For a degenerate model space of unperturbed energy E₀, the energy-independent effective interaction W = Veff is tied to the energy-dependent Q-box K(E) by

W = K(E₀) + Σ(m≥1) (1/m!) [dᵐK/dEᵐ at E₀] Wᵐ.   (1)

1. At "degenerate model space": the premises

The first premise is that H = H₀ + V acts on a space of finite dimension, with H₀ and V Hermitian, and that the model space is the whole eigenspace of H₀ belonging to E₀. Its dimension is d and its orthogonal projector is P. The projector Q = 1 − P defines the excluded space. Since H₀P = PH₀ = E₀P, the operator H₀ has no matrix elements between the two spaces, and the blocks of H are

PHP = E₀ + A,   QHP = B,   PHQ = B†,   QHQ = E₀ + D.   (2)

Here A = PVP and B = QVP, and the last equation defines D, which contains QVQ. A number added to a block stands for that multiple of the unit operator of its space, and inverses are taken within that space.

The second premise is that E₀ is not an eigenvalue of QHQ. Then G = (E₀ − QHQ)⁻¹ = −D⁻¹ exists. Let Δ > 0 be the distance from E₀ to the nearest eigenvalue of QHQ. With the norm of an operator defined as its largest singular value, ‖G‖ = 1/Δ. We write b = ‖B‖.

2. At "Q-box": where the energy gets in

Split an eigenvector Ψ of H, of energy E, into φ = PΨ and χ = QΨ. The two projections of HΨ = EΨ are

(E₀ + A)φ + B†χ = Eφ,   Bφ + QHQχ = Eχ.

If E is not an eigenvalue of QHQ, the second gives χ = (E − QHQ)⁻¹Bφ. Insertion into the first gives

K(E)φ = (E − E₀)φ,   K(E) = PVP + PVQ(E − QHQ)⁻¹QVP.   (3)

This defines the Q-box, a d × d matrix whose intermediate states all lie in the excluded space. Equation (3) has the Brillouin–Wigner form: the eigenvalue sought also stands inside the operator, so each level comes with its own matrix K(E).

3. At "energy derivatives": what they contain

Put E = E₀ + ε. Then E − QHQ = G⁻¹(1 + εG), and for |ε| < Δ the geometric series gives

(E − QHQ)⁻¹ = Σ(m≥0) (−ε)ᵐ Gᵐ⁺¹.

Hence K(E₀ + ε) = Σ(m≥0) Kₘεᵐ, with the Taylor coefficients

K₀ = A + B†GB,
Kₘ = (1/m!) [dᵐK/dEᵐ at E₀] = (−1)ᵐ B†Gᵐ⁺¹B for m ≥ 1.   (4)

Each derivative thus adds one energy denominator and one minus sign, and the factorial is absorbed in Kₘ. Every Kₘ is Hermitian, and

‖Kₘ‖ ≤ b²/Δᵐ⁺¹ for m ≥ 1.   (5)

The first derivative measures how much of a state lies outside the model space. Indeed K′(E) = −B†(E − QHQ)⁻²B, so the expression for χ gives ⟨χ|χ⟩ = −⟨φ|K′(E)|φ⟩. If φ is normalised to one, the weight of the model space in Ψ is

Z = ⟨φ|φ⟩/⟨Ψ|Ψ⟩ = 1/(1 − ⟨φ|K′(E)|φ⟩).   (6)

4. At "effective interaction": which operator is meant

The third premise is that H has d orthogonal eigenvectors Ψₖ, of energies E₀ + εₖ, whose projections φₖ = PΨₖ are linearly independent and whose shifts obey |εₖ| < Δ. Comment 9 derives a sufficient condition for it. The φₖ then form a basis of the model space, and the prescription

Wφₖ = εₖφₖ,   k = 1, …, d,   (7)

defines one linear operator W. The effective Hamiltonian E₀ + W has no energy argument. Its eigenvalues are d eigenvalues of H, and its eigenvectors are the projections of the corresponding states.

Orthogonality of the full states gives ⟨φⱼ|φₖ⟩ = −⟨χⱼ|χₖ⟩ for j ≠ k. If this overlap is nonzero for two levels of different energy, W has non-orthogonal eigenvectors with different eigenvalues and is not Hermitian.

5. At "Wᵐ": how a number becomes an operator

Repeated use of (7) gives εₖᵐφₖ = Wᵐφₖ. Because |εₖ| < Δ, both (3) and the Taylor series apply to each of the d states:

Wφₖ = εₖφₖ = K(E₀ + εₖ)φₖ = Σ(m≥0) Kₘεₖᵐφₖ = Σ(m≥0) KₘWᵐφₖ.

The operators at the two ends no longer carry the label k. They agree on a basis, so they are equal:

W = K₀ + K₁W + K₂W² + K₃W³ + …   (8)

This is (1). The proof also fixes the order of the factors. The number εₖ is traded for W where it multiplies φₖ itself, whereas Kₘφₖ need not be an eigenvector of W; the powers of W therefore stand to the right. Degeneracy entered through (2): since PH₀P is a multiple of the unit operator, the same number εₖ is the eigenvalue of W and the displacement of the argument of K.

6. At "a solution": the converse

Equation (8) is nonlinear, so its solutions must be traced back to H. Let W be any solution whose eigenvalues all have modulus less than Δ. By Gelfand's formula the m-th root of ‖Wᵐ‖ tends to the largest of these moduli. The series

ω = Σ(m≥0) (−1)ᵐ Gᵐ⁺¹BWᵐ   (9)

therefore converges, and it maps the model space into the excluded space. Multiplying it by B† and using (4) and (8) gives A + B†ω = W. Multiplying it by G⁻¹ and splitting off the term m = 0 gives G⁻¹ω = B − ωW, that is,

B + QHQω = ω(E₀ + W).

By (2), these two relations are the P and Q components of

H(P + ω) = (P + ω)(E₀ + W).   (10)

Thus Wφ = εφ implies that φ + ωφ is an eigenvector of H with energy E₀ + ε and projection φ.

Now multiply (10) from the left by (P + ω)†. On the model space the result reads (P + ω)†H(P + ω) = M(E₀ + W), where M = 1 + ω†ω is positive definite. The left side is Hermitian, so

MW = W†M.   (11)

With N the positive square root of M, the matrix NWN⁻¹ = N⁻¹(MW)N⁻¹ is Hermitian. Consequently W has real eigenvalues and a basis of eigenvectors orthogonal in the metric M. Their images under P + ω are d orthogonal eigenvectors of H that satisfy the third premise.

7. At "folded": what is bent back

For this comment let all eigenvalues of QHQ lie above E₀, so that those of D are at least Δ. With τ an imaginary time in units where ħ = 1, integration in the eigenbasis of D gives

∫₀^∞ (τᵐ/m!) exp(−τD) dτ = D⁻⁽ᵐ⁺¹⁾ = −(−1)ᵐ Gᵐ⁺¹.

Insert this into (4), and sum the powers of τW in (8) to an exponential:

W = A − ∫₀^∞ B† exp(−τD) B exp(+τW) dτ.   (12)

Sum and integral may be exchanged because, on each φₖ, the sum of the norms of the terms is bounded by a constant times exp[−τ(Δ − |εₖ|)].

The factor exp(−τD) propagates the excluded states forward through the duration τ of the box. The factor exp(+τW) propagates the model state backward through the same interval. In a diagram with a time axis, the model-space line that enters the box is thus bent back on itself, and this is the meaning of a fold. Placing m interactions W on that line produces the weight τᵐ/m!, which the integral turns into the m-th Taylor coefficient of the Q-box.

8. At "once folded, twice folded": sorting the terms

The right side of (8) still contains W. To eliminate it, attach a counting parameter λ to each derivative, and set λ = 1 at the end:

W(λ) = K₀ + Σ(m≥1) λᵐ Kₘ W(λ)ᵐ,   W(λ) = Σ(n≥0) λⁿFₙ.   (13)

Comparison of the coefficients of λⁿ gives F₀ = K₀ and, for n ≥ 1,

Fₙ = Σ(m=1…n) Kₘ × [sum of all ordered products of m factors Fⱼ whose indices add up to n − m].   (14)

All indices on the right are smaller than n, so (14) is a recursion. Its first steps are

F₁ = K₁K₀,

F₂ = K₁F₁ + K₂F₀² = K₁²K₀ + K₂K₀²,

F₃ = K₁F₂ + K₂(F₀F₁ + F₁F₀) + K₃F₀³
   = K₁³K₀ + K₁K₂K₀² + K₂K₀K₁K₀ + K₂K₁K₀² + K₃K₀³.

By induction each product in Fₙ contains n + 1 boxes and n derivatives in all. We call Fₙ the n-times folded term. The index m of (8) differs from the fold number n: the single term K₁W contributes to every Fₙ with n ≥ 1. Written out with derivatives at E₀, the folded-diagram expansion is

W = K + K′K + [K′K′K + (1/2)K″KK] + …   (15)

9. At the dots: when the series converges

Define the dimensionless numbers p = ‖K₀‖/Δ and q = b²/Δ². Take norms in (14) and use (5). Induction then gives ‖Fₙ‖ ≤ Δuₙ, where the uₙ ≥ 0 obey the same recursion with K₀ replaced by p and every other Kₘ by q. They are therefore the Taylor coefficients of the solution u(λ) of

u = p + qλu/(1 − λu),   u(0) = p.

Clearing the fraction gives λu² − [1 + λ(p − q)]u + p = 0. The root that is regular at λ = 0 is

u(λ) = [1 + λ(p − q) − √δ]/(2λ),

with the discriminant

δ = [1 + λ(p − q)]² − 4λp = [1 − λ(√p + √q)²][1 − λ(√p − √q)²].

This root is analytic for |λ| < 1/(√p + √q)². The disc contains λ = 1 if

√p + √q < 1.   (16)

Under (16), u(1) is the smaller of two non-negative roots whose product is p, so u(1) ≤ √p. The series ΣFₙ then converges absolutely, and its sum obeys ‖W‖ ≤ Δ√p < Δ. Absolute convergence allows (14) to be summed over n and rearranged into (8), and comment 6 applies to the sum. The first two premises and (16) thus imply the third, and the folded series yields d eigenvalues of H.

10. At "the energy dependence is removed": the share of the first fold

Subtracting K₀ + F₁ from (8) gives

W − K₀ − F₁ = K₁(W − K₀) + Σ(m≥2) KₘWᵐ.   (17)

The once-folded term replaces the linear energy dependence εK₁ of the Brillouin–Wigner operator by K₁K₀, with the unfolded box standing in for the shift. Equation (17) shows the two things it leaves: the error of that estimate of the shift, and the nonlinear dependence of K on E. The higher folds supply both.

To count orders, scale V by a factor g and let g tend to zero. Then G tends to G₀ = (E₀ − QH₀Q)⁻¹, which exists by the first premise. We have K₀ = O(g) and Kₘ = O(g²) for m ≥ 1, so (16) holds for small g. If each earlier Fⱼ is O(gʲ⁺¹), a product in (14) is of order at least 2 + (n − m) + m. Hence Fₙ = O(gⁿ⁺²) for n ≥ 1, and K₀ + F₁ contains all of W through third order. With G = G₀ + G₀(QVQ)G₀ + O(g²),

W = A + B†G₀B + B†G₀(QVQ)G₀B − B†G₀²BA + O(g⁴).   (18)

The last term written comes from the fold, and all denominators are now unperturbed ones. For d = 1 this term is minus the first-order energy times the squared norm of the first-order wavefunction G₀Bφ, the renormalisation term of Rayleigh–Schrödinger theory. For d > 1 it can break Hermiticity, since F₁ − F₁† = K₁K₀ − K₀K₁.

If A = 0, each of the n + 1 boxes in Fₙ is O(g²). Then Fₙ = O(g²ⁿ⁺²), and the first fold enters in fourth order.

11. At "two-site Hubbard model": building the box

As a model of two neighbouring donors in a semiconductor, take two sites with one orbital each, a hopping energy t > 0 and an on-site repulsion U > 0:

H₀ = U(n₁↑n₁↓ + n₂↑n₂↓),   V = −t Σ(σ) (c†₁σ c₂σ + c†₂σ c₁σ).

Here c†ᵢσ creates an electron of spin σ on site i, and nᵢσ = c†ᵢσ cᵢσ. For two electrons of opposite spin use the basis |ij⟩ = c†ᵢ↑ c†ⱼ↓|vac⟩. A hop changes one site index and keeps the order of the operators, so no further sign arises:

V|12⟩ = V|21⟩ = −t(|11⟩ + |22⟩),
V|11⟩ = V|22⟩ = −t(|12⟩ + |21⟩).

The model space is spanned by |12⟩ and |21⟩, with E₀ = 0. These equations give A = 0 and QVQ = 0, so D = U and Δ = U. All four elements of B equal −t. Hence B†B = 4t²Π and b = 2t, where Π projects on (|12⟩ + |21⟩)/√2. This state is the spin singlet, because c†₂↑c†₁↓ = −c†₁↓c†₂↑. The orthogonal combination is the triplet component, which B annihilates. With x = 4t²/U², equations (3) and (4) become

K(E) = 4t²Π/(E − U),   Kₘ = −xU¹⁻ᵐ Π for m ≥ 0.   (19)

12. At "all folds": the sum in closed form

By (14) and (19) every Fₙ is a multiple of Π, so write Fₙ = fₙΠ and W = wΠ. This W is Hermitian, with the triplet at zero energy and the singlet at w. Summing the geometric series in (13) gives w = −xU/(1 − λw/U), or

w = −xU + λw²/U.

The root regular at λ = 0 is w = U[1 − √(1 + 4λx)]/(2λ). Its binomial expansion gives

fₙ = (−1)ⁿ⁺¹ Cₙ xⁿ⁺¹ U,   Cₙ = (2n)!/[n!(n + 1)!].   (20)

The Catalan numbers Cₙ begin 1, 1, 2, 5, matching the numbers of products in F₀ to F₃. In particular f₀ = −4t²/U and f₁ = +16t⁴/U³. At λ = 1 the sum is

w = [U − √(U² + 16t²)]/2.   (21)

For a direct check, V couples the singlet to (|11⟩ + |22⟩)/√2 with matrix element −2t. The secular equation of this pair is E(E − U) = 4t², and its lower root is (21). Its upper root U − w exceeds Δ = U and lies outside the disc in which the Taylor series of K converges.

Two ranges of validity must be distinguished. Equation (8) holds for this W when |w| < U, which by (21) means U > √2 t. For the folded series p = q = x, so (16) reads U > 4t. From (20),

|fₙ₊₁/fₙ| = x(4n + 2)/(n + 2),   (22)

which tends to 4x, so the series diverges for U < 4t. In this model the bound (16) therefore marks the actual boundary of convergence. For √2 t < U < 4t, equation (8) is valid although its expansion in folds diverges.

13. At U/t = 8: the numbers

Take U/t = 8 and an assumed hopping energy t = 1 meV; the energies that follow are those of this model. Then U = 8 meV, x = 0.0625 and √p + √q = 0.500, so (16) holds. Equation (21) gives w = -0.472136 meV. The terms (20) and their partial sums are, in meV:

n    fₙ    sum through n    sum minus w
0    -0.500000    -0.500000    -0.027864
1    0.031250    -0.468750    0.003386
2    -0.003906    -0.472656    -0.000520
3    0.000610    -0.472046    0.000090
4    -0.000107    -0.472153    -0.000017

The terms alternate in sign, and by (22) each is smaller in modulus than 4x = 0.250 times its predecessor. By the Leibniz criterion successive partial sums enclose w, and each error is smaller in modulus than the first omitted term.

How well do the first few folds reproduce the singlet energy when the repulsion is weaker? The figure compares the exact w of (21) with the partial sums through n = 0 to 4 as functions of U/t, at fixed t = 1 meV. For U > 4t the sums close in on w from alternate sides, the faster the larger U is; for U < 4t the series diverges, and at U = 3t the sum through four folds already lies farther from w than the unfolded Q-box does.

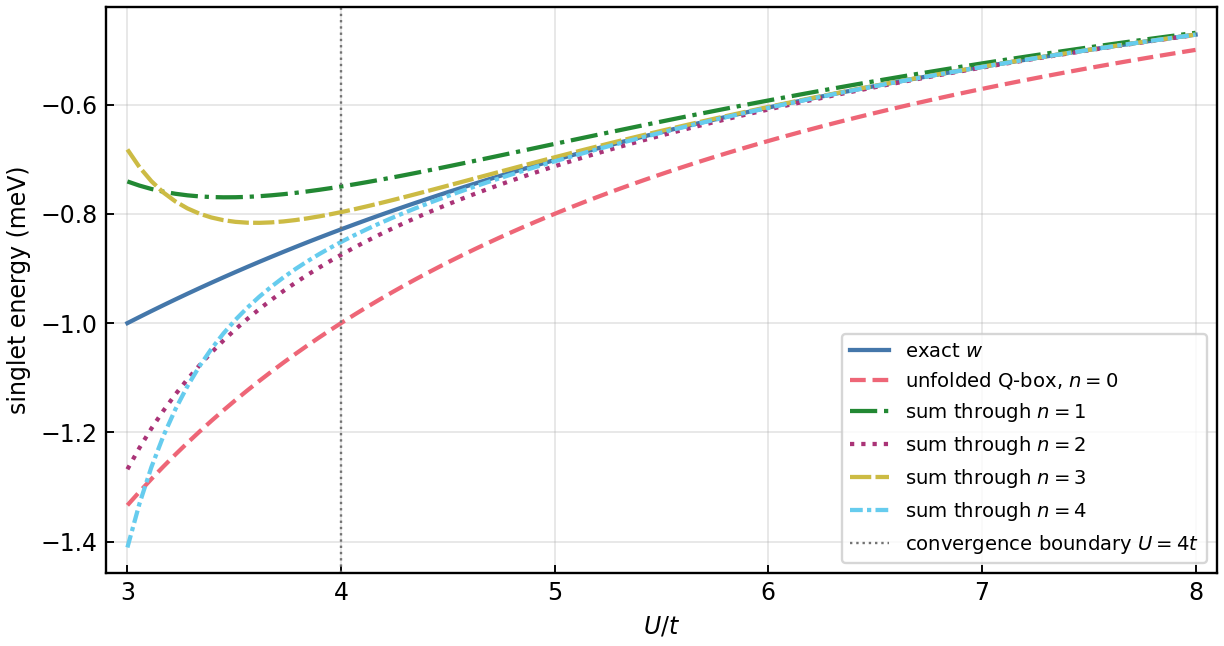

Moving the argument of the Q-box from E₀ = 0 to the self-consistent energy w changes its singlet eigenvalue by w − f₀ = 0.027864 meV. The once-folded term estimates this change as 0.031250 meV from quantities at E₀ alone, and lowers the relative error of the singlet energy from 5.9 % to 0.72 %. The two remainders in (17) are -0.001742 meV from the estimate of the shift and -0.001644 meV from the nonlinear energy dependence. Their leading parts are the two products K₁²K₀ and K₂K₀² of the twice-folded term, each with the singlet eigenvalue −x³U = -0.001953 meV.

By (6) and (19), the singlet has the weight Z = 1/[1 + 4t²/(U − w)²] = 0.947 in the model space. With all folds summed, the triplet lies above it by −w = 0.4721 meV, compared with 4t²/U = 0.5000 meV from the unfolded Q-box.